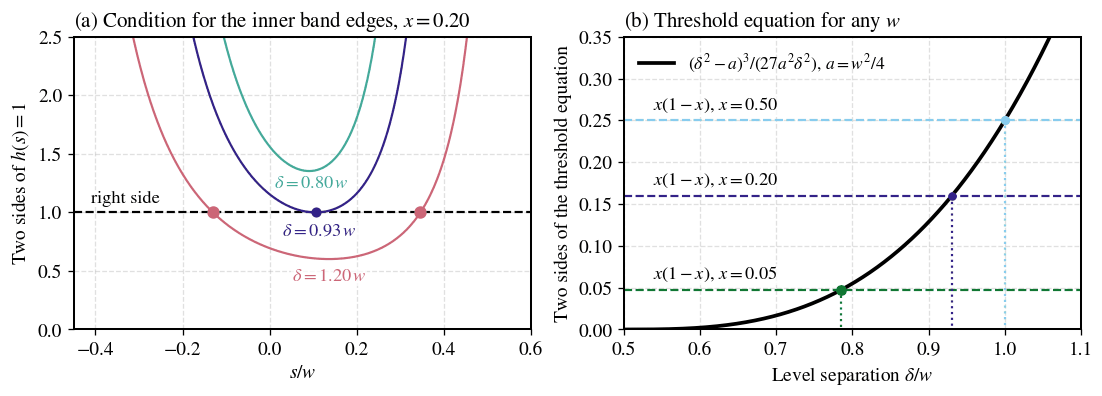

Each site of a random alloy is A, with probability $x$ and level $+\delta/2$, or B, with level $-\delta/2$. Hopping alone would give a semi-elliptic band of half-width $w$. Electron interactions are left out, and disorder is averaged in the coherent potential approximation, which treats scattering one site at a time. In panel (a),

$$h(s)=\frac{w^2}{4}\left[\frac{x}{(s-\delta/2)^2}+\frac{1-x}{(s+\delta/2)^2}\right].$$

Here $s$ is the energy $E$ minus the shift a site receives from hopping into its averaged surroundings and back. Between the two levels, real $s$ with $h<1$ correspond to energies in a gap, where $dE/ds=1-h$.

**1. Can you find the splitting threshold for $x=0.20$ from the teal curve alone?**

Yes. If $s$ is measured in units of $\delta$, both terms of $h$ scale as $1/\delta^2$. The minimum therefore scales as $1/\delta^2$ too, and the threshold is where it reaches 1:

$$\delta_c=\delta\sqrt{h_{\min}}.$$

Read the height of the teal minimum, take its square root and multiply by $0.80\,w$. The result should match the separation written beside the curve that just touches the dashed line. The salmon minimum, with $\delta=1.20\,w$, gives the same threshold from the other side.

**2. How wide is the energy gap at $\delta=1.20\,w$?**

The distance between the salmon dots is a distance in $s$. To turn it into energy, integrate $dE/ds$:

$$E_{\rm gap}=\int(1-h)\,ds.$$

This is the area enclosed between the dashed line and the salmon curve below it. The dots are about $0.48\,w$ apart, and the greatest depth is about 0.4. Treating the region as a parabolic segment gives

$$E_{\rm gap}\approx\tfrac23\times0.48\,w\times0.4\approx0.13\,w.$$

The gap is thus little more than a quarter of the interval in $s$. Near each dot $1-h$ is small, so a step in $s$ there adds very little energy.

**3. A new alloy has $w=2.0$ eV and $\delta=1.7$ eV. Which compositions have a split band?**

Only the ratio matters: $\delta/w=0.85$. In panel (b), the band is split when the black curve lies above the horizontal line for $x(1-x)$. At 0.85 the black curve has a height of about 0.09, so the limiting compositions satisfy

$$x(1-x)\approx0.09,\qquad x\approx0.10\ \text{or}\ 0.90.$$

The band is split for $x$ below about 0.10 or above about 0.90, and merged between them. Making either species rare enough opens the gap without changing the levels or the hopping.

These limits belong to the semi-elliptic band and the single-site average. In a lattice with finite-range hopping and independently occupied sites, rare large regions of pure A or pure B put states into this gap; a truly empty gap needs $\delta>2w$.

**4. Start from the green point and make A eight times rarer. Where does the threshold move?**

Look at how flat the black curve is where it leaves zero at $\delta=w/2$. Its numerator is a cube that vanishes there. Writing $\delta=w/2+\Delta$ with small $\Delta$, the threshold equation becomes

$$\left(\frac{4\Delta}{3w}\right)^3\approx x,\qquad \Delta\approx\tfrac34\,w\,x^{1/3}.$$

An eightfold dilution therefore halves the excess $\Delta$. The green point lies about $0.29\,w$ beyond $w/2$, so the new threshold is near

$$0.50\,w+0.145\,w\approx0.64\,w.$$

The end point $w/2$ is the separation at which a single A atom in B begins to bind a level above the host band. The cube root makes the approach to this limit remarkably slow: with one A atom per thousand sites, $\Delta$ is still about $0.075\,w$, or 15% of the single-atom threshold. To reduce the excess tenfold, A must become a thousand times rarer.